Dear colleague,

A quasiclassical trajectory calculation turns a count of reactive trajectories into a cross section with a standard error. I derive both for you twice: first by writing the cross section as an integral over initial conditions and sampling that integral, then by treating the batch of trajectories as a beam pulse and analysing its counting statistics. The example is the exchange reaction of a fast hydrogen atom in hydrogen process gas, $\mathrm{H}+\mathrm{H_2}(v=0)\to\mathrm{H_2}+\mathrm{H}$, at a collision energy $E$ of 1 eV in the centre-of-mass frame.

## Conventions and the result

The three nuclei are labelled and move classically on one potential energy surface. The word quasiclassical refers to the start: the molecule is given the rotational angular momentum $\sqrt{j(j+1)}\,\hbar$ and the vibrational action $(v+\tfrac12)h$, the action being the integral of the bond momentum over the bond length around one cycle. The atom starts outside the range of the interaction, with impact parameter $b$ and relative speed $g=\sqrt{2E/\mu}$. With an atomic mass $m_{\mathrm H}$ of 1.008 amu and the reduced mass $\mu=2m_{\mathrm H}/3$, this speed is 1.69 × 10⁴ m/s.

The remaining initial variables are the vibrational phase, the rotational phase and the orientation of the molecule relative to the plane of approach. I collect them in the symbol $\xi$. The phases are uniform and the orientation is isotropic, so their normalised density $\rho(\xi)$ depends neither on $b$ nor on the azimuth of approach.

A trajectory is reactive if it ends with the incoming atom bound to one of the target atoms and the third atom free. The opacity function $P(b)$ is the probability of reaction at impact parameter $b$. I take it to vanish beyond a chosen radius $b_{\max}$ and write $A=\pi b_{\max}^2$. The cross section $\sigma$ is the mean number of reactions per target molecule divided by the fluence of a uniform beam, that is, by the number of incident atoms per unit area.

A batch contains $N$ trajectories, of which $N_r$ react. A hat marks an estimate from one batch, angle brackets denote the mean over repeated batches, and the standard error is the estimated standard deviation of an estimate.

There are four statements to prove. The cross section has the opacity form

$$\sigma=2\pi\int_0^{b_{\max}}P(b)\,b\,db. \tag{1}$$

If $b=b_{\max}\sqrt u$ with $u$ uniform between 0 and 1, which I call area sampling, an unbiased estimate and its standard error are

$$\hat\sigma=\pi b_{\max}^2\frac{N_r}{N},\qquad s=\pi b_{\max}^2\left[\frac{N_r(N-N_r)}{N^3}\right]^{1/2}. \tag{2}$$

For $N_r>0$ the relative error is

$$\frac{s}{\hat\sigma}=\frac{1}{\sqrt{N_r}}\left(1-\frac{N_r}{N}\right)^{1/2}, \tag{3}$$

which approaches $N_r^{-1/2}$ when $N_r\ll N$. If instead $b$ is drawn uniformly between 0 and $b_{\max}$, each reactive trajectory must be weighted:

$$\hat\sigma_w=\frac{A}{N}\sum_{i\ \mathrm{reactive}}w_i,\qquad w_i=\frac{2b_i}{b_{\max}}. \tag{4}$$

## First route: sampling a flux integral

### The integral

The equations of motion assign one outcome to each initial condition. Let $\chi(b,\xi)$ be 1 if that outcome is a reaction and 0 otherwise. Then

$$P(b)=\int\chi(b,\xi)\,\rho(\xi)\,d\xi .$$

Place a plane across a uniform beam of number density $n$, upstream of the interaction. The number of atoms per unit time that cross the element $b\,db\,d\phi$ of this plane, with $\phi$ the azimuth, and find the molecule in $d\xi$ is $ng\,b\,db\,d\phi\,\rho(\xi)\,d\xi$. Multiplying by $\chi$ and integrating gives the reaction rate per molecule:

$$ng\int_0^{2\pi}d\phi\int_0^{b_{\max}}b\,db\int\chi\,\rho\,d\xi=ng\,2\pi\int_0^{b_{\max}}P(b)\,b\,db .$$

The fluence delivered per unit time is $ng$. Dividing by it proves Eq. (1).

### An estimate for a general sampling density

Draw $\xi$ from $\rho$, and draw $b$ from a normalised density $f(b)$ that is positive for $0<b<b_{\max}$. Give the trajectory the score

$$X=\frac{2\pi b}{f(b)}\,\chi(b,\xi).$$

In the mean of $X$ the sampling density cancels, and in the mean of $X^2$ we can use $\chi^2=\chi$:

$$\langle X\rangle=2\pi\int_0^{b_{\max}}P\,b\,db=\sigma,\qquad \langle X^2\rangle=4\pi^2\int_0^{b_{\max}}\frac{b^2P(b)}{f(b)}\,db. \tag{5}$$

The batch average $\bar X=N^{-1}\sum_iX_i$ therefore has the mean $\sigma$ for every $N$, which is what unbiased means. Its variance is

$$\langle(\bar X-\sigma)^2\rangle=\frac1{N^2}\sum_{i,l}\langle(X_i-\sigma)(X_l-\sigma)\rangle .$$

For independent draws the terms with $i\ne l$ vanish. Each of the $N$ remaining terms equals $V=\langle X^2\rangle-\sigma^2$, so

$$\operatorname{Var}\bar X=\frac VN. \tag{6}$$

Since $V$ contains the unknown opacity, we estimate it from the scatter of the scores in the batch and define

$$s^2=\frac1{N^2}\sum_i(X_i-\bar X)^2=\frac1{N^2}\left[\sum_iX_i^2-N\bar X^2\right]. \tag{7}$$

To find its mean, use the identity $\sum_i(X_i-\bar X)^2=\sum_i(X_i-\sigma)^2-N(\bar X-\sigma)^2$. The first term on the right has the mean $NV$ and the second, by Eq. (6), the mean $V$. Hence

$$\langle s^2\rangle=\frac{N-1}{N}\operatorname{Var}\bar X .$$

For $N>1$, multiplying $s^2$ by $N/(N-1)$ gives an unbiased estimate of the variance, and this factor tends to 1 as the batch grows.

### Area sampling

With $b=b_{\max}\sqrt u$, the probability of an impact parameter below $b$ is the probability that $u<b^2/b_{\max}^2$, which is $b^2/b_{\max}^2$. Differentiation gives $f(b)=2b/b_{\max}^2$. The factor $b$ cancels from the score, leaving $X=A\chi$: each reactive trajectory scores $A$ and each of the others scores zero.

It follows that $\bar X=AN_r/N$ and $\sum_iX_i^2=A^2N_r$. Equation (7) becomes

$$s^2=\frac{A^2}{N^2}\left(N_r-\frac{N_r^2}{N}\right)=A^2\,\frac{N_r(N-N_r)}{N^3},$$

which proves Eq. (2). Dividing $s$ by $\hat\sigma$ gives Eq. (3). Equation (5) gives $\langle X^2\rangle=A\sigma$, so the variance that $s^2$ estimates is

$$\operatorname{Var}\hat\sigma=\frac{\sigma(A-\sigma)}{N}. \tag{8}$$

### Uniform sampling in the impact parameter

With $f=1/b_{\max}$ the score is $X=2\pi b\,b_{\max}\chi=A\,(2b/b_{\max})\,\chi$, and its batch average is Eq. (4). Define the mean impact parameter of the reactive collisions in a uniform beam,

$$\bar b=\frac{2\pi}{\sigma}\int_0^{b_{\max}}P(b)\,b^2\,db .$$

Equation (5) now gives $\langle X^2\rangle=2\pi b_{\max}\bar b\,\sigma$, and therefore

$$\operatorname{Var}\hat\sigma_w=\frac{\sigma\,(2\pi b_{\max}\bar b-\sigma)}{N}. \tag{9}$$

The standard error $s_w$ follows from Eq. (7), with both sums taken over the reactive trajectories:

$$s_w^2=\frac{A^2}{N^2}\left[\sum w_i^2-\frac1N\Big(\sum w_i\Big)^2\right]. \tag{10}$$

## Second route: counting events in a beam pulse

### The law of the counts

I now start afresh, with the counts as the basic objects. A pulse of atoms falls on the disc of area $A$, and each atom meets a freshly prepared molecule. Divide the disc into $K$ rings of width $\Delta b=b_{\max}/K$. Ring $k$ has the middle radius $b_k$ and the area $a_k=2\pi b_k\Delta b$, and it receives a fluence $\Phi_k$ that is uniform within the ring.

The premise is that the numbers of arrivals in different rings are independent Poisson variables with means $\lambda_k=\Phi_ka_k$. Each atom in ring $k$ reacts with probability $P_k$, the area average of the opacity over that ring, independently of the other atoms.

Let $r_k$ and $r_k'$ count the reactive and the nonreactive arrivals in the ring. Their generating function is the mean of $x^{r_k}y^{r_k'}$. One atom contributes the factor $P_kx+(1-P_k)y$, and $m$ atoms contribute its $m$th power. Summing over the Poisson distribution of $m$ gives

$$\sum_{m=0}^\infty e^{-\lambda_k}\frac{\lambda_k^m}{m!}\,[P_kx+(1-P_k)y]^m=e^{\lambda_kP_k(x-1)}\,e^{\lambda_k(1-P_k)(y-1)} .$$

A Poisson variable of mean $\lambda$ has the generating function $e^{\lambda(x-1)}$. The factorisation thus shows that $r_k$ and $r_k'$ are independent Poisson variables, with means $\lambda_kP_k$ and $\lambda_k(1-P_k)$. When we add counts from different rings, the generating functions multiply and the exponents add, so the sums are Poisson variables too.

For a uniform fluence $\Phi$, the total reactive count has the mean $\Phi\sum_ka_kP_k$. By the definition of the cross section,

$$\sigma=\sum_ka_kP_k=2\pi\sum_kP_k\,b_k\,\Delta b .$$

For a piecewise continuous opacity this sum tends to the integral in Eq. (1) as the rings become narrow. The total reactive and nonreactive counts are independent, with means $\Phi\sigma$ and $\Phi(A-\sigma)$.

### Fixing the number of trajectories

In the pulse the total number of atoms fluctuates, whereas in a batch it is fixed. We must therefore condition on it. Take independent Poisson counts $M_l$ with means $\nu_l$, and let $\Lambda=\sum_l\nu_l$. Their joint probability, given that they add up to $N$, is

$$\frac{\prod_le^{-\nu_l}\nu_l^{M_l}/M_l!}{e^{-\Lambda}\Lambda^N/N!}=N!\prod_l\frac{(\nu_l/\Lambda)^{M_l}}{M_l!}. \tag{11}$$

This is the multinomial law of $N$ independent trials, each of which falls in class $l$ with probability $\nu_l/\Lambda$.

First take the rings as the classes. In a uniform pulse each atom falls in ring $k$ with probability $a_k/A$, however fine the rings. The enclosed fraction of the area, $u=b^2/b_{\max}^2$, is therefore uniform. A uniform pulse with a known total is the same random experiment as a batch drawn with $b=b_{\max}\sqrt u$.

Next take reaction and no reaction as the classes. The fluence cancels, and Eq. (11) gives the probability of the observed count:

$$L(N_r;\sigma)=\binom{N}{N_r}\left(\frac\sigma A\right)^{N_r}\left(1-\frac\sigma A\right)^{N-N_r}. \tag{12}$$

### The most likely cross section and its error

Regard $L$ as a function of $\sigma$, the likelihood. For $0<\sigma<A$ its logarithmic derivative is

$$U=\frac{\partial\ln L}{\partial\sigma}=\frac{N_r}{\sigma}-\frac{N-N_r}{A-\sigma}=\frac{N}{\sigma(A-\sigma)}\left(A\frac{N_r}{N}-\sigma\right). \tag{13}$$

This is positive for $\sigma$ below $AN_r/N$ and negative above it. The likelihood is therefore greatest at $\hat\sigma=AN_r/N$, the estimate in Eq. (2).

Its mean and variance follow from normalisation. The sum of $L$ over $N_r$ is 1 for every $\sigma$. Differentiating that sum once, with $\partial L/\partial\sigma=UL$, gives $\langle U\rangle=0$. By Eq. (13), $\langle\hat\sigma\rangle=\sigma$, or $\langle N_r\rangle=N\sigma/A$. Differentiating a second time gives $\langle U^2\rangle=-\langle\partial U/\partial\sigma\rangle$, the Fisher information:

$$\langle U^2\rangle=\frac{\langle N_r\rangle}{\sigma^2}+\frac{N-\langle N_r\rangle}{(A-\sigma)^2}=\frac{N}{\sigma(A-\sigma)} .$$

Squaring Eq. (13) and averaging gives the same quantity as $[N/(\sigma(A-\sigma))]^2\operatorname{Var}\hat\sigma$. Equating the two yields $\operatorname{Var}\hat\sigma=\sigma(A-\sigma)/N$, which is Eq. (8). Inserting $\hat\sigma$ for $\sigma$ turns this variance into $A^2N_r(N-N_r)/N^3$, and Eqs. (2) and (3) follow.

This route also explains the two factors of Eq. (3). If you knew the fluence but did not count the incident atoms, you would use the estimate $N_r/\Phi$. A Poisson count has a variance equal to its mean, so the relative error would be $N_r^{-1/2}$. The further factor $(1-N_r/N)^{1/2}$ is the gain from knowing how many atoms arrived.

### A pulse concentrated towards the axis

Now shape the pulse so that every ring has the same mean number of arrivals. For narrow rings this is uniform sampling in $b$. At fixed $N$, ring $k$ receives on average $N/K$ atoms, which is a fluence $N/(Ka_k)$. Its contribution to the cross section is estimated by its reactive count divided by its own fluence. Since $Ka_k=2\pi b_kb_{\max}=Aw_k$ with $w_k=2b_k/b_{\max}$, the contributions add up to

$$\hat\sigma_w=\sum_k\frac{Ka_k}{N}\,r_k=\frac AN\sum_kw_kr_k .$$

For narrow rings this is Eq. (4). The weight is the fluence $N/A$ of a uniform pulse divided by the local fluence of the shaped one.

For the error, apply Eq. (11) with one class for reaction in each ring, of probability $q_k=P_k/K$, and one class for all nonreactive arrivals. The multinomial theorem gives the cumulant generating function

$$C(t)=\ln\langle e^{t\hat\sigma_w}\rangle=N\ln\Big[1+\sum_kq_k\big(e^{tAw_k/N}-1\big)\Big].$$

Its first two derivatives at $t=0$ are the mean and the variance:

$$C'(0)=A\sum_kq_kw_k=\sigma,\qquad C''(0)=\frac1N\Big[A^2\sum_kq_kw_k^2-\sigma^2\Big].$$

As $K$ grows, $A^2\sum_kq_kw_k^2$ tends to $4\pi^2b_{\max}\int Pb^2\,db=2\pi b_{\max}\bar b\,\sigma$, and we recover Eq. (9). Replacing $q_k$ by the observed fraction $r_k/N$, and $\sigma$ by $\hat\sigma_w$, gives Eq. (10).

## Numbers for a model of the exchange reaction

To give you numbers, I replace the integration of trajectories by a model rule for the outcome. The molecule has $j=0$, and the atom moves in a straight line until it is a distance $d$ from the molecular centre. Its kinetic energy along the line of centres is then $E(1-b^2/d^2)$. It reacts if this energy exceeds $E_0+E_1(1-|\cos\gamma|)$, where $\gamma$ is the angle between that line and the molecular axis. The assumed parameters for $v=0$ are $d$ = 1.5 Å, $E_0$ = 0.4 eV and $E_1$ = 1.2 eV. The numbers that follow belong to this model.

Isotropy makes $|\cos\gamma|$ uniform between 0 and 1. For $0<E-E_0\le E_1$ the opacity is therefore

$$P(b)=P_0\left(1-\frac{b^2}{b_0^2}\right),\qquad P_0=\frac{E-E_0}{E_1},\qquad b_0=d\sqrt{1-\frac{E_0}{E}},$$

for $b<b_0$, and zero beyond. Integration gives $\sigma=\pi P_0b_0^2/2$ and $\bar b=8b_0/15$. At our collision energy $P_0$ is 0.500, $b_0$ is 1.16 Å and $\sigma$ is 1.06 Å².

Choose $b_{\max}$ = 1.5 Å and $N$ = 10000, and suppose that an area-sampled batch returns $N_r$ = 1480, a made-up count. Equation (2) gives 1.046 Å² with a standard error of 0.025 Å². The relative error is 2.40 %, while $N_r^{-1/2}$ is 2.60 %. By Eq. (8), a relative standard deviation $\delta$ requires $N=(A/\sigma-1)/\delta^2$ trajectories, which is 5.67 × 10⁴ for $\delta$ = 0.01.

Subtracting Eq. (8) from Eq. (9) shows that uniform sampling in $b$ has the smaller variance when $\bar b<b_{\max}/2$, and the larger when $\bar b>b_{\max}/2$. Here $\bar b$ is 0.620 Å, below half of $b_{\max}$. The standard deviations are 0.0225 Å² for weighted uniform sampling and 0.0252 Å² for area sampling. If you sampled uniformly and omitted the weight, the mean would be $(A/b_{\max})\int P\,db$, too large in this model by the factor $4b_{\max}/(3b_0)$, which is 1.72.

## What each route assumes

**Both routes** take $N$ and $b_{\max}$ to be fixed before the outcomes are seen, and every trajectory to be followed until it can be classified. Both take $P(b)$ as given by the chosen surface, the classical motion and the prescription for the initial state. The standard error thus measures the sampling scatter about the cross section defined by those choices; a change in them changes $\sigma$ itself.

Both also require that no reaction occurs beyond $b_{\max}$. Otherwise the estimates converge to the integral cut off at $b_{\max}$. In the model, a radius below $b_0$ loses the fraction $(1-b_{\max}^2/b_0^2)^2$ of the cross section. For a radius of 1.0 Å the loss is 6.72 %. It is independent of $N$ and exceeds the relative standard deviation of 1.48 % for an area-sampled batch of the same size as before.

The radius $b_{\max}$ thus trades this loss against scatter, as you can see from the plot of the lost fraction and of each estimate's standard deviation relative to its own mean, for the model at $E$ = 1 eV and $N$ = 10000. The loss vanishes once $b_{\max}$ reaches $b_0$ = 1.16 Å, and a larger radius only adds scatter. The two standard deviations cross at $b_{\max}=2\bar b$ = 1.24 Å, beyond which weighted uniform sampling is the more precise.

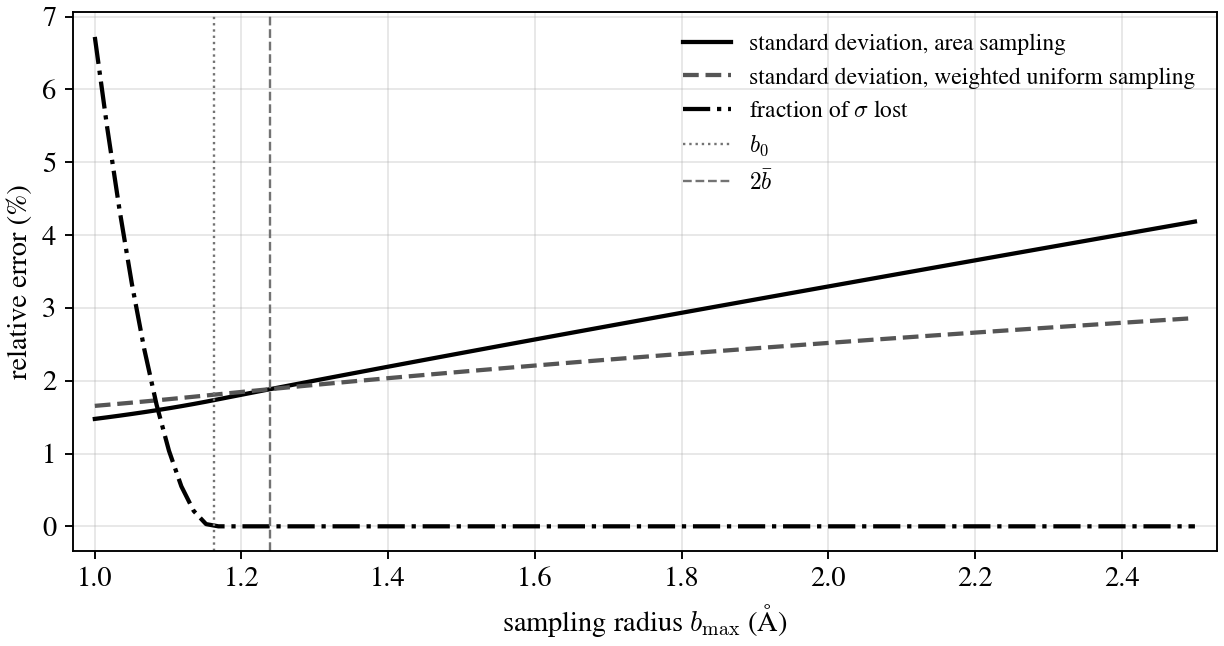

**The first route** assumes an outcome $\chi$ determined by the initial conditions, and a known sampling density that is positive wherever reactions contribute to the integral. That suffices for an unbiased estimate. The error formula needs, in addition, a finite $\langle X^2\rangle$ and scores that are uncorrelated in pairs. The first condition holds for both sampling schemes because their scores are bounded. The second is a condition on how you draw the batch: if half as many initial conditions are each run twice, Eq. (6) applies with $N/2$ and the variance doubles. No form is assumed for the distribution of $\bar X$, and the route delivers its mean and variance for any admissible $f$.

**The second route** assumes mutually independent arrivals and outcomes, which is stronger than the absence of pair correlations. It also uses a piecewise continuous opacity for the limit of narrow rings, and $0<\sigma<A$ for differentiating the likelihood. It makes no use of equations of motion, so it applies equally when the outcome at given initial conditions is random. The Poisson fluctuation of the pulse places no condition on the batch, because Eq. (11) removes the overall intensity.

In return for the stronger independence premise, the second route gives the whole distribution of the count, Eq. (12), and with it a bound when no trajectory reacts. For $N_r=0$, Eq. (2) returns zero for both the estimate and its error, although a positive cross section produces that outcome with probability $(1-\sigma/A)^N$. Rejecting the values of $\sigma$ for which this probability is below a chosen level $\varepsilon$ gives the upper limit, at confidence $1-\varepsilon$,

$$\sigma\le A\left(1-\varepsilon^{1/N}\right).$$

For $\varepsilon$ = 0.05, an area-sampled batch of 10000 trajectories within 1.5 Å that contains no reaction limits the cross section to 0.00212 Å².